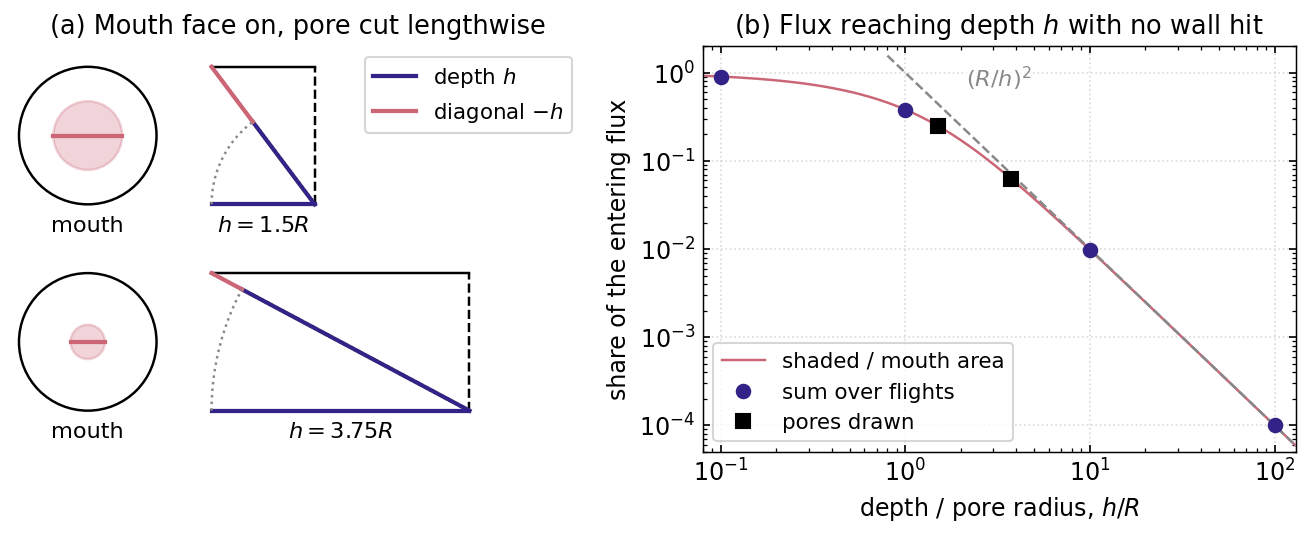

**Figure 1. Direct flux in a straight cylindrical pore of radius $R$.** (a) Left: the mouth, with a shaded disc whose area relative to the mouth equals the share of the entering flux that reaches depth $h$ without a wall hit. The disc marks an amount, not the place where these particles enter. Right: lengthwise cuts, open at the left; the dashed line is the section at depth $h$. The dotted arc lays $h$ off along the diagonal, and the salmon remainder is the diameter of the shaded disc. (b) The same share against depth. Circles: numerical sums over straight flights from the whole mouth. Squares: the two pores in (a). Dashed line: deep-pore limit.

The direct flux through a pore can be constructed with a ruler and compass. For point particles entering uniformly over the mouth with a cosine angular distribution, and not colliding with one another, integration over all straight paths from the mouth to the section gives

$$
\text{share}=q^2,\qquad q=\frac{\sqrt{h^2+4R^2}-h}{2R}.
$$

The numerator is the salmon length in Fig. 1a and the denominator is the mouth diameter. In the upper drawing the salmon line spans half the mouth, so a quarter of the flux arrives directly. Since the squares of the diagonal and the depth differ by $4R^2$, the law can be inverted without a root:

$$
\frac{h}{R}=\frac{1}{q}-q .
$$

Setting $q=1/2$ returns the upper depth, $1.5R$; the ratio of diameters read from the lower mouth returns $3.75R$. The term $-q$ is what separates the curve from the dashed line in Fig. 1b. It fades as the pore deepens: a direct share of 1% requires $h=9.9R$, where the limit $(R/h)^2$ would give $10R$.

The law also shows what widening a hole achieves. Consider a plate 15 µm thick, in gas thin enough for collisions inside the hole to be negligible. A hole of radius 4 µm has the proportions of the lower drawing, and one of radius 10 µm those of the upper. The wider mouth admits $(10/4)^2=6.25$ times as many particles, and the two shaded discs show how much larger a share of them crosses untouched. The product of the two gains is a direct beam 25 times as strong. In the deep-pore limit each gain would be 6.25 and the beam would grow about 39-fold, as $R^4$. The shortfall is visible in Fig. 1b: the left square lies much farther below the dashed line than the right one. For walls that re-emit particles, these values are lower bounds on the total flux reaching the far side, because particles that have struck the wall can still get through.